\section*{The frequency-dependent kernel of the half-filled Hubbard dimer}

\subsection*{Model and conventions}

Two electrons share two equivalent sites, each with one orbital, and the two orbitals are orthonormal. The model system is a pair of hydrogen-like donors in a semiconductor, described in this minimal basis by a hopping energy $t>0$ and an on-site repulsion $U\ge 0$. Stretching the pair means lowering $t$ at fixed $U$. We set $\hbar=1$, so that frequencies are energies, and write $\tau$ for time. The Hamiltonian is
\begin{equation}
H(\tau)=H_0+\varphi(\tau)D,\qquad H_0=T+U\sum_{i=1}^{2}n_{i\uparrow}n_{i\downarrow},
\label{eq:H}
\end{equation}
with the kinetic energy and the occupation difference
\begin{equation}
T=-t\sum_\sigma\left(c^\dagger_{1\sigma}c_{2\sigma}+c^\dagger_{2\sigma}c_{1\sigma}\right),\qquad D=n_1-n_2 .
\end{equation}
The potential energies of an electron on the two sites are thus $v_1=\varphi$ and $v_2=-\varphi$. A shift common to both sites multiplies the state by a phase and leaves the occupations unchanged.

The system is in the ground state of $H_0$ until $\varphi$ is switched on at $\tau=0$. Write $d(\tau)=\langle D\rangle$. To first order in $\varphi$, the response function is defined by $d(\omega)=\chi(\omega)\varphi(\omega)$, with time dependence $e^{-i\omega\tau}$ and an infinitesimal positive imaginary part in $\omega$.

The Kohn--Sham system has the same hopping $t$, has no interaction, and starts in its own ground state. Its potential $\varphi_s=\varphi+\varphi_{\mathrm{Hxc}}$ is chosen to reproduce $d(\tau)$, and its response function is $\chi_s$. The Hartree-exchange-correlation kernel is defined by $\varphi_{\mathrm{Hxc}}(\omega)=f_{\mathrm{Hxc}}(\omega)\,d(\omega)$. Since $\varphi_s=d/\chi_s$ and $\varphi=d/\chi$,
\begin{equation}
f_{\mathrm{Hxc}}(\omega)=\frac{1}{\chi_s(\omega)}-\frac{1}{\chi(\omega)} .
\label{eq:dyson}
\end{equation}

The Hamiltonian conserves total spin. The three triplet states have one electron on each site, the Pauli principle blocks their hopping, and their energy is zero. Each route below finds a singlet of negative energy, so the ground state and its evolution lie in the three-dimensional singlet space. Both routes use the abbreviation
\begin{equation}
R=\sqrt{U^2+16t^2},\qquad (R-U)(R+U)=16t^2 .
\label{eq:R}
\end{equation}

\subsection*{First route: the sum over states}

\subsubsection*{The eigenstates}

Choose one covalent singlet and two ionic singlets,
\begin{equation}
\begin{aligned}
|S\rangle&=\tfrac{1}{\sqrt2}\left(c^\dagger_{1\uparrow}c^\dagger_{2\downarrow}+c^\dagger_{2\uparrow}c^\dagger_{1\downarrow}\right)|\mathrm{vac}\rangle,\\
|\pm\rangle&=\tfrac{1}{\sqrt2}\left(c^\dagger_{1\uparrow}c^\dagger_{1\downarrow}\pm c^\dagger_{2\uparrow}c^\dagger_{2\downarrow}\right)|\mathrm{vac}\rangle .
\end{aligned}
\end{equation}
Under exchange of the sites, $|S\rangle$ and $|+\rangle$ are even and $|-\rangle$ is odd.

\begin{quote}
\textbf{Predict.} Which of these states does the hopping connect, and which does $D$ connect?
\end{quote}

The hopping is even under site exchange, so it connects $|S\rangle$ with $|+\rangle$. Each doubly occupied configuration is reached from both terms of $|S\rangle$, which gives $T|S\rangle=-2t|+\rangle$. The operator $D$ annihilates $|S\rangle$ and has the values $\pm2$ on the doubly occupied configurations, so it turns $|\pm\rangle$ into $2|\mp\rangle$. In the order $|S\rangle,|+\rangle,|-\rangle$,
\begin{equation}
H_0=\begin{pmatrix}0&-2t&0\\-2t&U&0\\0&0&U\end{pmatrix},\qquad
D=\begin{pmatrix}0&0&0\\0&0&2\\0&2&0\end{pmatrix}.
\label{eq:matrices}
\end{equation}
The odd state has energy $U$. The even block has the characteristic equation $E(E-U)=4t^2$, with roots $(U\pm R)/2$. The ground state is therefore
\begin{equation}
|0\rangle=\cos\theta\,|S\rangle+\sin\theta\,|+\rangle,\qquad E_0=\frac{U-R}{2}<0 .
\end{equation}
The first row of the eigenvalue equation gives $\tan\theta=(R-U)/4t$. With Eq.~\eqref{eq:R},
\begin{equation}
\sin^2\theta=\frac{R-U}{2R},\qquad \sin\theta\cos\theta=\frac{2t}{R}.
\label{eq:theta}
\end{equation}

\subsubsection*{The response functions}

For a nondegenerate ground state, first-order time-dependent perturbation theory gives the Lehmann form of the Kubo formula,
\begin{equation}
\chi(\omega)=\sum_{n\ne0}\frac{2\omega_n\,|\langle n|D|0\rangle|^2}{\omega^2-\omega_n^2},\qquad \omega_n=E_n-E_0 .
\label{eq:lehmann}
\end{equation}

\begin{quote}
\textbf{Predict.} There are two excited singlets. How many poles does $\chi$ have at positive frequency?
\end{quote}

It has one, because $D|0\rangle=2\sin\theta\,|-\rangle$ has no overlap with the upper even state. The excitation energy is $\omega_1=U-E_0=(U+R)/2$. The numerator, which we call the weight $Z$, is
\begin{equation}
Z=2\omega_1\cdot4\sin^2\theta=\frac{2(R+U)(R-U)}{R}=\frac{32t^2}{R}.
\end{equation}
The ground-state occupations are equal by symmetry, so the unperturbed Kohn--Sham system is the symmetric dimer at $U=0$, where $R=4t$. The two response functions are
\begin{equation}
\chi(\omega)=\frac{32t^2/R}{\omega^2-\omega_1^2},\qquad
\chi_s(\omega)=\frac{8t}{\omega^2-4t^2}.
\label{eq:chis}
\end{equation}

\subsubsection*{The kernel}

\begin{quote}
\textbf{Predict.} Insert these functions in Eq.~\eqref{eq:dyson}. Does the kernel have a pole? What would have to be true for it to be independent of frequency?
\end{quote}

Neither response function has a zero at finite frequency, so the kernel has no pole. Each inverse is linear in $\omega^2$, with a slope equal to the reciprocal of the weight, so a constant kernel would require equal weights. Subtraction gives
\begin{equation}
f_{\mathrm{Hxc}}(\omega)=a+b\,\omega^2,\qquad
a=\frac{R\,\omega_1^2}{32t^2}-\frac t2,\qquad
b=\frac{4t-R}{32t^2}.
\label{eq:kernel}
\end{equation}
For $U>0$ we have $R>4t$, and hence $b<0$.

To first order in $U$, $R=4t$ and $\omega_1=2t+U/2$, so that $a=U/4$ and $b=0$. This agrees with the Hartree-exchange potential $Un_i/2$ that an electron feels from the opposite spin: half the difference of that potential between the sites is $Ud/4$.

\subsubsection*{The sum rule behind the coefficient $b$}

At large $\omega$, Eq.~\eqref{eq:lehmann} tends to $\omega^{-2}$ times the sum of its numerators. By completeness that sum equals $\langle0|[D,[H_0,D]]|0\rangle$.

\begin{quote}
\textbf{Predict.} Which part of $H_0$ survives in the double commutator? Can the result still depend on $U$?
\end{quote}

The interaction commutes with $D$ and drops out. Each hopping term changes $D$ by $\pm2$, so $[D,[T,D]]=-4T$. This yields the lattice $f$-sum rule
\begin{equation}
\lim_{\omega\to\infty}\omega^2\chi(\omega)=-4T_0,\qquad T_0=\langle0|T|0\rangle .
\label{eq:sumrule}
\end{equation}
The dependence on $U$ enters through the state. Equation~\eqref{eq:theta} gives $T_0=-4t\sin\theta\cos\theta=-8t^2/R$, while the Kohn--Sham value is $T_s=-2t$. Applying the sum rule to both terms of Eq.~\eqref{eq:dyson},
\begin{equation}
b=\lim_{\omega\to\infty}\frac{f_{\mathrm{Hxc}}(\omega)}{\omega^2}
=\frac14\left(\frac1{|T_s|}-\frac1{|T_0|}\right).
\label{eq:bT}
\end{equation}
Repulsion reduces the magnitude of the kinetic energy by the factor $4t/R$, and this reduction forces a negative $\omega^2$ term in the kernel.

\subsection*{Second route: equations of motion}

This route finds the potential that produces a prescribed $d(\tau)$ in each system and subtracts the two potentials. It takes no result from the first route.

\subsubsection*{The dimer as a spin}

Define
\begin{equation}
L_x=-\frac{T}{2t},\qquad
L_y=\frac1{2i}\sum_\sigma\left(c^\dagger_{1\sigma}c_{2\sigma}-c^\dagger_{2\sigma}c_{1\sigma}\right),\qquad
L_z=\frac D2 .
\end{equation}
The fermion anticommutation rules give $[L_x,L_y]=iL_z$ and its cyclic permutations. On the three singlets $L_z$ takes the values $m=-1,0,1$, so these operators form a spin of length one, with $L_x^2+L_y^2+L_z^2=2$. The number of doubly occupied sites is one for $m=\pm1$ and zero for $m=0$, and thus equals $L_z^2$. Equation~\eqref{eq:H} becomes
\begin{equation}
H=-2tL_x+UL_z^2+2\varphi L_z .
\end{equation}

Let braces denote the anticommutator. The operators $L_x$ and $L_y$ change $m$ by one unit, so each of their nonzero matrix elements joins $m=0$ to $m=\pm1$. Therefore
\begin{equation}
L_zL_jL_z=0,\qquad \{L_z^2,L_j\}=L_j\qquad(j=x,y).
\label{eq:spinone}
\end{equation}
A product of two of the operators $L_x,L_y$ changes $m$ by $0$ or $\pm2$. It then preserves $m^2$ and commutes with $L_z^2$.

\subsubsection*{Ground-state averages from the variational principle}

It follows that $L_x^2$, with eigenvalues zero and one, commutes with $H_0$. The state with $L_x^2=0$ has $L_y^2=L_z^2=1$ and energy $U$. In the two-dimensional space with $L_x^2=1$, introduce $K=1-2L_z^2$. Its square is one, and by Eq.~\eqref{eq:spinone} it anticommutes with $L_x$. The two operators thus act as Pauli matrices, and their averages $x$ and $k$ fill the disk $x^2+k^2\le1$. The energy is
\begin{equation}
\langle H_0\rangle=\frac U2-\frac12\left(4t\,x+U\,k\right).
\end{equation}

\begin{quote}
\textbf{Predict.} At which point of the disk is the energy lowest?
\end{quote}

By the Cauchy--Schwarz inequality the minimum lies at the unit vector $(x,k)=(4t,U)/R$. This point fixes a single state, of energy $(U-R)/2<0$. In this space $L_y^2+L_z^2=1$, so $L_x^2-L_y^2=L_z^2=(1-K)/2$, and the ground-state averages are
\begin{equation}
x_0=\langle L_x\rangle_0=\frac{4t}{R},\qquad
q_0=\langle L_x^2-L_y^2\rangle_0=\frac{R-U}{2R}.
\label{eq:averages}
\end{equation}
The kinetic energy is $T_0=-2tx_0=-8t^2/R$, which becomes $T_s=-2t$ at $U=0$.

Site exchange preserves $L_x$ and reverses $L_y$ and $L_z$, and operators that it reverses have zero ground-state average. The average of $\{L_y,L_z\}$ vanishes as well, because in the $L_z$ basis this Hermitian operator is imaginary and the ground state is real.

\subsubsection*{The force balance}

The Heisenberg equation $\dot O=i[H,O]$ gives
\begin{equation}
\dot L_z=-2tL_y,\qquad
\dot L_y=2tL_z+UA+2\varphi L_x,\qquad A=\{L_x,L_z\}.
\label{eq:first}
\end{equation}
The first relation is the continuity equation of the dimer. Differentiate it, insert the second, and take the average with $d=2\langle L_z\rangle$:
\begin{equation}
\ddot d+4t^2d+4tU\langle A\rangle=4\varphi\,\langle T\rangle .
\label{eq:force}
\end{equation}
No expansion in $\varphi$ has been made so far. The potential accelerates the occupation difference with a strength set by the kinetic energy, and the interaction adds a force proportional to $\langle A\rangle$.

\begin{quote}
\textbf{Predict.} The equation for $A$ brings in a further operator. Does the chain of equations end at first order in $\varphi$?
\end{quote}

It ends after one more operator, $B=\{L_x,L_y\}$. The interaction contributes $-U\{\{L_z,L_y\},L_z\}$ to $\dot A$, and Eq.~\eqref{eq:spinone} reduces this to $-UL_y$. It contributes nothing to $\dot B$, since $B$ commutes with $L_z^2$. Adding the commutators with the hopping and the potential,
\begin{equation}
\begin{aligned}
\dot A&=-2tB-UL_y-2\varphi\{L_y,L_z\},\\
\dot B&=2tA+4\varphi\,(L_x^2-L_y^2).
\end{aligned}
\label{eq:second}
\end{equation}

Let $z,y,\alpha,\beta$ be the averages of $L_z,L_y,A,B$. All four operators are odd under site exchange, so these averages start at zero. To first order, any operator multiplied by $\varphi$ is replaced by its ground-state average. Equations~\eqref{eq:first} and \eqref{eq:second} then close:
\begin{equation}
\begin{aligned}
\dot z&=-2ty, &\qquad \dot y&=2tz+U\alpha+2x_0\varphi,\\
\dot\alpha&=-2t\beta-Uy, &\qquad \dot\beta&=2t\alpha+4q_0\varphi .
\end{aligned}
\label{eq:linear}
\end{equation}

\subsubsection*{Eliminating the interaction force}

\begin{quote}
\textbf{Predict.} The potential appears in two of these four equations. Which combination of $\beta$ and $y$ is not driven by it?
\end{quote}

Try $w=\beta-\lambda y$, together with $u=\alpha-\kappa z$, where $\lambda$ and $\kappa$ are constants. Their derivatives are
\begin{equation}
\begin{aligned}
\dot u&=-2t\left[\beta-\left(\kappa-\frac{U}{2t}\right)y\right],\\
\dot w&=(2t-\lambda U)\,\alpha-2t\lambda z+2(2q_0-\lambda x_0)\,\varphi .
\end{aligned}
\end{equation}
The drive cancels if $\lambda=2q_0/x_0$, and the square bracket equals $w$ if $\kappa=\lambda+U/2t$. With Eq.~\eqref{eq:averages} these choices are
\begin{equation}
\lambda=\frac{R-U}{4t},\qquad \kappa=\frac{R+U}{4t}.
\end{equation}
Equation~\eqref{eq:R} gives $\kappa\lambda=1$, and hence $2t-\lambda U=2t[1-\lambda(\kappa-\lambda)]=2t\lambda^2$. The pair obeys
\begin{equation}
\dot u=-2tw,\qquad \dot w=2t\lambda^2u .
\label{eq:free}
\end{equation}
These equations are homogeneous and $u=w=0$ initially, so both quantities stay zero. To first order, therefore, $\langle A\rangle=\kappa z=\kappa d/2$ at each instant.

\subsubsection*{Subtracting the potentials}

The restoring terms of Eq.~\eqref{eq:force} now combine into $\Omega^2d$, with
\begin{equation}
\Omega^2=4t^2+\frac{U(R+U)}{2}=\left(\frac{U+R}{2}\right)^2 .
\label{eq:Omega}
\end{equation}
Solving the force balance for the potential, first with interaction and then without, gives
\begin{equation}
\varphi=\frac{\ddot d+\Omega^2d}{4T_0},\qquad
\varphi_s=\frac{\ddot d+4t^2d}{4T_s}.
\label{eq:potentials}
\end{equation}

\begin{quote}
\textbf{Predict.} Both systems follow the same $d(\tau)$. Does the acceleration $\ddot d$ cancel in $\varphi_s-\varphi$?
\end{quote}

For $U>0$ it remains, because $T_0\ne T_s$. Inserting the two kinetic energies,
\begin{equation}
\varphi_{\mathrm{Hxc}}(\tau)=\left(\frac{R\,\Omega^2}{32t^2}-\frac t2\right)d(\tau)+\frac{R-4t}{32t^2}\,\ddot d(\tau).
\end{equation}
In frequency space $\ddot d$ becomes $-\omega^2d$. Since $\Omega=\omega_1$, this reproduces Eq.~\eqref{eq:kernel} with the same $a$ and $b$.

\subsection*{What each route assumes}

\paragraph{Shared premises.} Both routes take two electrons on two equivalent sites, an on-site interaction $U\ge0$, a hopping $t>0$, a ground-state start and first order in $\varphi$. Both give the Kohn--Sham system the hopping of the interacting one. With a different Kohn--Sham hopping $t_s$, Eq.~\eqref{eq:bT} would read $b=1/(8t_s)-1/Z$ and would vanish at $t_s=4t^2/R$. The sign of $b$ thus rests on the premise $t_s=t$.

\paragraph{The sum over states.} The first route needs a nondegenerate ground state and all excited states that $D$ reaches from it. The polynomial form of the kernel follows from there being one such state. The route also needs an invertible response. The $2\times2$ matrix of site responses is singular, because a common shift of the potentials moves no charge, and working with $D$ and $\varphi$ removes that null direction. The limit in Eq.~\eqref{eq:bT} needs less than the full spectrum: it uses completeness and an interaction that commutes with $D$.

\paragraph{The equations of motion.} The second route uses no sum over excited states. It needs the spin-one identities of Eq.~\eqref{eq:spinone} to close the chain, and the averages $x_0$ and $q_0$ to remove the drive from Eq.~\eqref{eq:free}. It also needs the initial values $u=w=0$, since other values would add a free oscillation to $\langle A\rangle$ that the present value of $d$ does not fix. The inversion in Eq.~\eqref{eq:potentials} requires nonzero kinetic energies and a twice differentiable $d(\tau)$ with $d(0)=\dot d(0)=0$.

\subsection*{Testing lattice and DMFT kernels}

A site-symmetric lattice kernel gives the induced potentials $\delta v_i=\sum_jf_{ij}\,\delta n_j$, with $f_{11}=f_{22}$ and $f_{12}=f_{21}$. Since $\delta n_1=-\delta n_2=d/2$, the quantity to compare with $f_{\mathrm{Hxc}}$ is $g=(f_{11}-f_{12})/2$. The response it predicts is $\chi_g=1/(\chi_s^{-1}-g)$. For a trial kernel $g=a_g+b_g\omega^2$ with $b_g\le0$,
\begin{equation}
\chi_g=\frac{Z_g}{\omega^2-\omega_g^2},\qquad
Z_g=\frac{8t}{1-8tb_g},\qquad
\omega_g^2=\frac{4t^2+8ta_g}{1-8tb_g}.
\label{eq:trial}
\end{equation}

\begin{quote}
\textbf{Predict.} Can a constant kernel be tuned to give both the excitation energy and the weight?
\end{quote}

For $U>0$ it cannot, because $b_g=0$ leaves $Z_g=8t$, which exceeds $Z$ by the factor $R/4t$. More generally, any kernel with $g/\omega^2\to0$ at high frequency gives $\omega^2\chi_g\to8t$ and misses the sum rule \eqref{eq:sumrule} by that factor.

Three constants illustrate the choices. The Hartree-exchange kernel $U/4$ gives $\omega_g^2=4t^2+2tU$. The adiabatic kernel $a$ reproduces $\chi(0)$ but gives $\omega_g=\omega_1\sqrt{R/4t}$. The constant $f_{\mathrm{Hxc}}(\omega_1)=(\omega_1^2-4t^2)/8t$, equal to $U\omega_1/8t$ by Eq.~\eqref{eq:Omega}, reproduces the pole but multiplies $\chi(0)$ by $R/4t$.

Dynamical mean-field theory (DMFT) obtains the on-site response $\chi_{11}=\delta n_1/\delta v_1$ from a single-site impurity problem. Define a single-site kernel of this type by $f_{11}=1/\chi_{s,11}-1/\chi_{11}$ and $f_{12}=0$. To test this construction apart from any impurity solution, insert the on-site responses of the dimer itself.

\begin{quote}
\textbf{Predict.} With these on-site responses as input, does the single-site kernel reproduce $f_{\mathrm{Hxc}}$?
\end{quote}

A potential $v_1$ on one site equals $\varphi=v_1/2$ plus a common shift, and $\delta n_1=d/2$. Hence $\chi_{11}=\chi/4$, and likewise $\chi_{s,11}=\chi_s/4$. The construction gives $f_{11}=4f_{\mathrm{Hxc}}$ and $g=2f_{\mathrm{Hxc}}$, twice the required kernel. A site-diagonal kernel passes the test if $f_{11}=2(a+b\omega^2)$. For the single-site kernel just defined, Eq.~\eqref{eq:trial} yields
\begin{equation}
Z_g=\frac{16t^2}{R-2t},\qquad \omega_g^2=\frac{R\,\omega_1^2-8t^3}{R-2t}.
\end{equation}

\subsubsection*{A stretched donor pair}

Assume the model parameters $t=$ 2 meV and $U=$ 20 meV. Then $R=$ 21.5 meV, and the kinetic energy is $T_0=$ −1.49 meV against $T_s=$ −4 meV. The kernel of this model has $a=$ 71.6 meV and $b=$ −0.106 meV$^{-1}$. Constant kernels overestimate the weight by the factor 2.69, and Eq.~\eqref{eq:trial} gives the following values.

\begin{center}
\begin{tabular}{lccc}
\hline
Kernel $g$ & $\omega_g$ (meV) & $Z_g$ (meV) & $-\chi_g(0)$ (eV$^{-1}$)\\
\hline
Full, $a+b\omega^2$ & 20.8 & 5.94 & 13.8\\
Hartree-exchange, $U/4$ & 9.80 & 16 & 167\\
Adiabatic, $a$ & 34.1 & 16 & 13.8\\
Fitted to the pole, $U\omega_1/8t$ & 20.8 & 16 & 37.1\\
Single-site, $2(a+b\omega^2)$ & 22.9 & 3.65 & 6.93\\
\hline
\end{tabular}
\end{center}

\begin{quote}
\textbf{Predict.} Stretch the pair further, so that $t\to0$ at fixed $U>0$. What happens to the poles of the Hartree-exchange, adiabatic and single-site responses?
\end{quote}

In this limit $R\to U$ and $\omega_1\to U$, the energy needed to put both electrons on one donor. The Hartree-exchange pole falls to zero, and the adiabatic pole diverges as $U\sqrt{U/4t}$. The single-site pole tends to $U$, but its weight tends to half of $Z$. Both coefficients of the full kernel diverge as $t^{-2}$,
\begin{equation}
\lim_{t\to0}\,t^2f_{\mathrm{Hxc}}(\omega)=\frac{U\,(U^2-\omega^2)}{32},
\end{equation}
and by Eq.~\eqref{eq:trial} their ratio $a/|b|\to U^2$ holds the excitation energy at $U$.

The Hartree-exchange and adiabatic poles move away from the exact $\omega_1$ in opposite directions as the pair is stretched, while the single-site pole stays above $\omega_1$ and approaches $U$ together with it. The curves show the pole $\omega_g$ of each kernel against the hopping $t$ at fixed $U=$ 20 meV, on logarithmic axes, so stretching runs from right to left. The vertical line marks $t=$ 2 meV, the value used in the table.

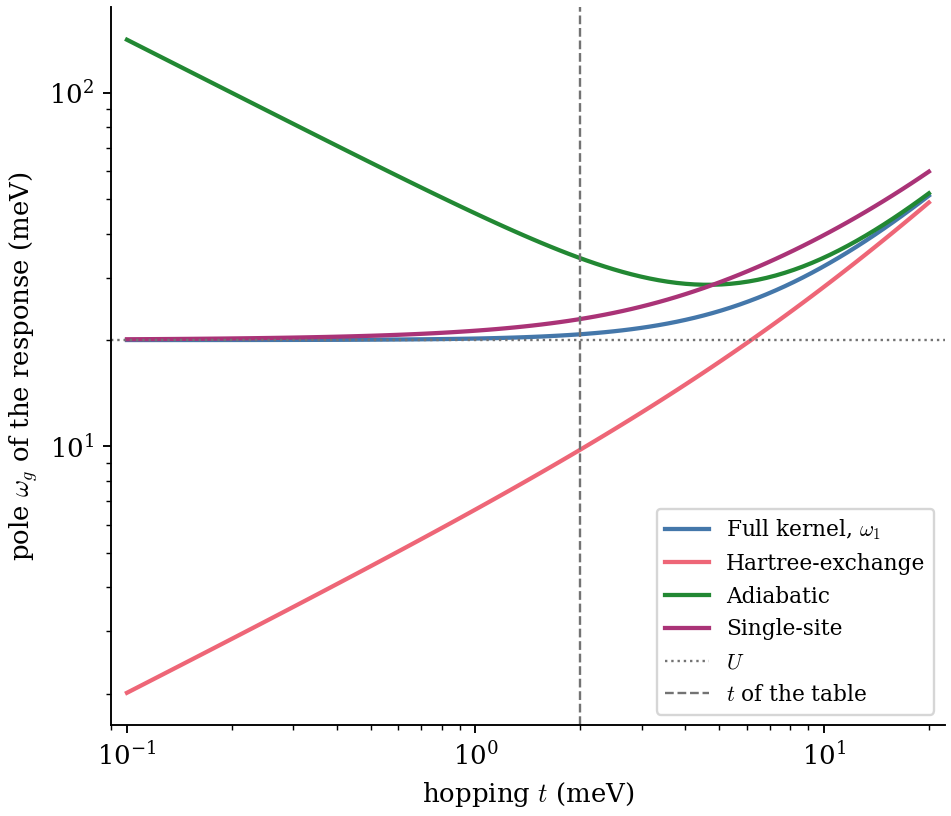

